\section*{Comments on the radical profile across a wafer and its ring}

\paragraph{On the model.}
Hydrogen atoms fill a gap of height $d$ between a reflecting upper plate and a lower plane. The lower plane is an oxide wafer for $r<R$ and a wide metal ring for $r>R$. Here $z$ is the height above the lower plane, $n(r,z)$ the atom density, $D$ the diffusion coefficient and $G$ the uniform volume source. Region 1 is the wafer and region 2 the ring. A surface removes atoms at the flux $s_i\,n(r,0)$, which defines its loss speed $s_i$. The steady state obeys
\begin{equation}
D\nabla^2 n+G=0,\qquad
D\,\partial_z n\big|_{z=0}=s_i\,n(r,0),\qquad
\partial_z n\big|_{z=d}=0 .
\label{eq:full}
\end{equation}
The gap average is $N(r)=d^{-1}\int_0^d n\,dz$. Two numbers measure the surface loss against vertical diffusion, and two densities set the scale:
\begin{equation}
\beta_i=\frac{s_i d}{D},\qquad n_i=\frac{Gd}{s_i}.
\label{eq:defs}
\end{equation}

\paragraph{On the numbers.}
The given dimensions are $R=$ 150 mm and $d=$ 20 mm. The rest is a model with assumed parameters: $D=$ 0.1 m$^2$/s, $s_1=$ 0.5 m/s for the oxide and $s_2=$ 40 m/s for the metal. They give $\beta_1=$ 0.100 and $\beta_2=$ 8. Densities are quoted as fractions of $n_1$, so $G$ needs no value.

\section*{Wrong attempt: the gap-averaged profile}

\paragraph{On the averaged balance (wrong here).}
The attempt treats the density as uniform in $z$ and writes
\begin{equation}
Dd\,\frac1r\frac{d}{dr}\!\left(r\frac{dN}{dr}\right)-s_iN+Gd=0 .
\label{eq:wrong}
\end{equation}
Division by $s_i$ turns this into $L_i^2\nabla^2N-N+n_i=0$ with $L_i=\sqrt{Dd/s_i}$. Far from the boundary $N$ would therefore equal $n_i$.

\paragraph{On the choice of Bessel functions.}
The difference $N-n_i$ solves the modified Bessel equation of order zero. Over the wafer $K_0$ is dropped because it diverges at $r=0$. Over the wide ring $I_0$ is dropped because it grows without bound. Hence
\begin{equation}
N=n_1+A\,I_0(r/L_1)\quad(r<R),\qquad
N=n_2+B\,K_0(r/L_2)\quad(r>R).
\label{eq:wrongprofile}
\end{equation}

\paragraph{On the two constants.}
$N$ and the radial flux $-D\,dN/dr$ are continuous at $R$. With $a=R/L_1$, $b=R/L_2$, $I_0'=I_1$ and $K_0'=-K_1$, the flux condition gives $B=-A(L_2/L_1)I_1(a)/K_1(b)$. Continuity of $N$ then gives
\begin{equation}
A=\frac{n_2-n_1}{I_0(a)+\dfrac{L_2}{L_1}\,\dfrac{I_1(a)K_0(b)}{K_1(b)}} .
\label{eq:wrongA}
\end{equation}

\paragraph{On the wrong answer.}
The lengths come out as $L_1=$ 63.2 mm and $L_2=$ 7.07 mm. The attempt concludes that the gap-averaged density at the wafer edge is $N(R)=$ 0.0873$\,n_1$. This value is wrong.

\section*{The symptom}

\paragraph{On a decay length that is too short.}
Over the ring, the departure from the far profile is a sum of terms $K_0(yr/d)\cos[y(1-z/d)]$. The cosine satisfies the condition at the upper plate, and the condition at the ring requires $y\tan y=\beta_2$. The smallest positive root $y_0$ lies below $\pi/2$, whatever the loss speed, so the slowest term decays over
\begin{equation}
\frac{d}{y_0}>\frac{2d}{\pi}.
\label{eq:bound}
\end{equation}
The bound is 12.7 mm, and the attempt's $L_2$ lies below it. The smallest root gives $d/y_0=$ 14.3 mm.

\section*{The faulty line}

\paragraph{On the step from \eqref{eq:full} to \eqref{eq:wrong}.}
Integrating \eqref{eq:full} over the gap gives
\begin{equation}
Dd\,\frac1r\frac{d}{dr}\!\left(r\frac{dN}{dr}\right)-s_i\,n(r,0)+Gd=0 .
\label{eq:balance}
\end{equation}
The surface removes atoms in proportion to the density \emph{at the surface}. Equation \eqref{eq:wrong} is the line that fails, because it puts $N(r)$ in place of $n(r,0)$.

\paragraph{On the size of the vertical gradient.}
Far from the boundary nothing depends on $r$. Two integrations of $Dn''=-G$ with the conditions in \eqref{eq:full} give
\begin{equation}
n_i^{\infty}(z)=n_i+\frac{G}{D}\left(zd-\frac{z^2}{2}\right),\qquad
N_i^{\infty}=n_i\left(1+\frac{\beta_i}{3}\right).
\label{eq:far}
\end{equation}
So $n_i$ is the far density at the surface. Over the ring the gap average is 3.67 times as large, and over the wafer 1.03 times. The attempt exposes the whole column above the ring to the loss speed $s_2$, although atoms must first diffuse down to the metal.

\section*{Mended derivation}

\paragraph{On the vertical modes.}
Let $\zeta=1-z/d$, and let $x_l$ and $y_m$ be the positive roots, counted from zero, of
\begin{equation}
x_l\tan x_l=\beta_1,\qquad y_m\tan y_m=\beta_2 .
\label{eq:roots}
\end{equation}
By the Sturm--Liouville theorem the functions $\cos x_l\zeta$ form a complete orthogonal set on the gap, and so do the functions $\cos y_m\zeta$. The density is therefore
\begin{equation}
\begin{aligned}
n&=n_1^{\infty}(z)+\sum_l a_l\,\frac{I_0(x_lr/d)}{I_0(x_lR/d)}\cos x_l\zeta &&(r<R),\\
n&=n_2^{\infty}(z)+\sum_m b_m\,\frac{K_0(y_mr/d)}{K_0(y_mR/d)}\cos y_m\zeta &&(r>R).
\end{aligned}
\label{eq:modes}
\end{equation}
Each term satisfies Laplace's equation and the conditions at both plates. What remains is the matching at $r=R$.

\paragraph{On a cancellation that shortens the matching.}
The parabolas in \eqref{eq:far} are the same in both regions, so $n_2^{\infty}-n_1^{\infty}=n_2-n_1\equiv\Delta$ is independent of $z$. Continuity of density and of radial flux at every height reads
\begin{equation}
\sum_l a_l\cos x_l\zeta=\Delta+\sum_m b_m\cos y_m\zeta,\qquad
\sum_l t_la_l\cos x_l\zeta=-\sum_m u_mb_m\cos y_m\zeta,
\label{eq:match}
\end{equation}
with
\begin{equation}
t_l=x_l\frac{I_1(x_lR/d)}{I_0(x_lR/d)},\qquad
u_m=y_m\frac{K_1(y_mR/d)}{K_0(y_mR/d)} .
\label{eq:tu}
\end{equation}

\paragraph{On the overlap integrals.}
Multiply both conditions by $\cos x_l\zeta$ and integrate over $0<\zeta<1$. Green's identity and \eqref{eq:roots} supply
\begin{equation}
\int_0^1\!\cos x_l\zeta\,\cos y_m\zeta\,d\zeta
=\frac{(\beta_1-\beta_2)\cos x_l\cos y_m}{x_l^2-y_m^2},\qquad
\int_0^1\!\cos x_l\zeta\,d\zeta=\frac{\beta_1\cos x_l}{x_l^2}.
\label{eq:overlap}
\end{equation}
The norm is $\int_0^1\cos^2x_l\zeta\,d\zeta=\tfrac12(1+\beta_1\cos^2x_l/x_l^2)$.

\paragraph{On eliminating the wafer amplitudes.}
Multiply the projected density condition by $t_l$ and subtract the projected flux condition. The $a_l$ drop out. With $c_m=b_m\cos y_m/\Delta$ and the common factor $\cos x_l$ removed,
\begin{equation}
\sum_m\frac{t_l+u_m}{x_l^2-y_m^2}\,c_m
=\frac{\beta_1}{\beta_2-\beta_1}\,\frac{t_l}{x_l^2}.
\label{eq:system}
\end{equation}
This linear system replaces the single formula \eqref{eq:wrongA}. The wafer amplitudes follow from the projected density condition:
\begin{equation}
a_l=\frac{2\Delta\cos x_l}{1+\beta_1\cos^2x_l/x_l^2}
\left[(\beta_1-\beta_2)\sum_m\frac{c_m}{x_l^2-y_m^2}+\frac{\beta_1}{x_l^2}\right].
\label{eq:al}
\end{equation}

\paragraph{On the edge density.}
The gap average of $\cos y_m\zeta$ is $\sin y_m/y_m=\beta_2\cos y_m/y_m^2$. Averaging the ring expansion at $r=R$ therefore gives
\begin{equation}
N(R)=n_2\left(1+\frac{\beta_2}{3}\right)+\Delta\,\beta_2\sum_m\frac{c_m}{y_m^2}.
\label{eq:edge}
\end{equation}

\paragraph{On when the short formula returns.}
Let $d\to0$ at fixed $R$, $L_1$ and $L_2$. Both $\beta_i$ then vanish at a fixed ratio, and $x\tan x\to x^2$ gives $x_0^2\to\beta_1$ and $y_0^2\to\beta_2$. The decay lengths $d/x_0$ and $d/y_0$ become $L_1$ and $L_2$. Both lowest modes become uniform in $z$, so their overlaps with the higher modes are of order $\beta$, and so are the higher amplitudes. These act back on the lowest row at order $\beta^2$, while $t_0$ is of order $\sqrt\beta$. What survives is
\begin{equation}
c_0=-\frac{t_0}{t_0+u_0},\qquad
N(R)=n_2-\Delta\,\frac{t_0}{t_0+u_0},
\label{eq:limit}
\end{equation}
which is the edge value of \eqref{eq:wrongprofile} with \eqref{eq:wrongA}. The gap-averaged profile thus rests on small $\beta_1$ \emph{and} small $\beta_2$. A weakly absorbing wafer does not excuse a strongly absorbing ring.

\section*{Size of the error}

\paragraph{On solving the system.}
Equation \eqref{eq:system} is cut to six modes in each region. Four modes in place of six change $N(R)$ by less than 2 percent.

\paragraph{On what is compared.}
Besides the edge density, the table lists the flux to the oxide at $r=R-d$, one gap height inside the edge, as a fraction of its far value $s_1n_1=Gd$. The attempt takes it as $N/n_1$, the mended solution as $n(r,0)/n_1$.

\begin{center}
\begin{tabular}{lcc}
Quantity & Wrong attempt & Mended\\
\hline
Slowest decay length over the ring (mm) & 7.07 & 14.3\\
Far gap average over the ring, $N/n_1$ & 0.0125 & 0.0458\\
Gap average at the wafer edge, $N(R)/n_1$ & 0.087 & 0.16\\
Relative flux to the oxide at $R-d$ & 0.28 & 0.32
\end{tabular}
\end{center}

\paragraph{On the verdict.}
The attempt puts the edge density 46 percent too low and the flux at $R-d$ 15 percent too low. Both errors have the same sign: the averaged model makes the metal ring too strong a sink, and so exaggerates the depletion of hydrogen atoms near the rim of the oxide wafer. These figures belong to the model with the assumed $D$, $s_1$ and $s_2$.

The plot below shows the gap average $N(r)/n_1$ over the wafer, out to its edge at $R=$ 150 mm, for $d=$ 20 mm, $D=$ 0.1 m$^2$/s, $s_1=$ 0.5 m/s and $s_2=$ 40 m/s. Both curves fall toward the rim, and the wrong attempt lies below the mended solution across the whole wafer.

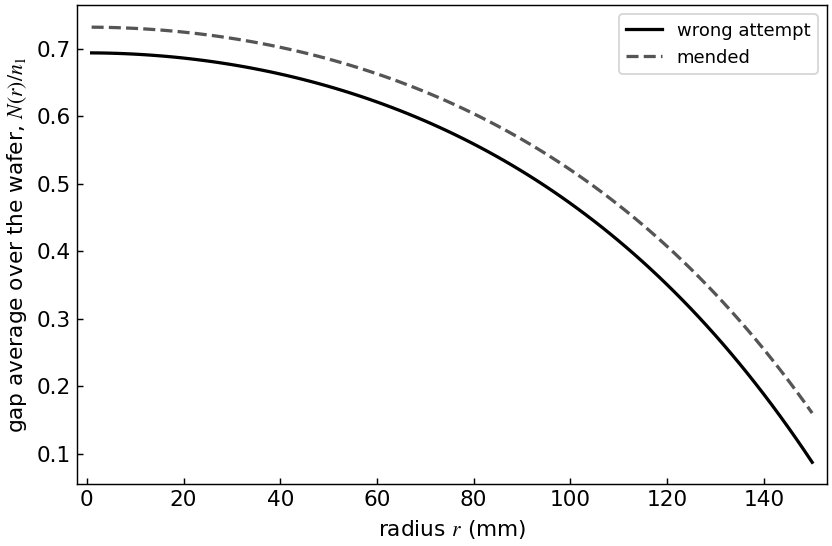

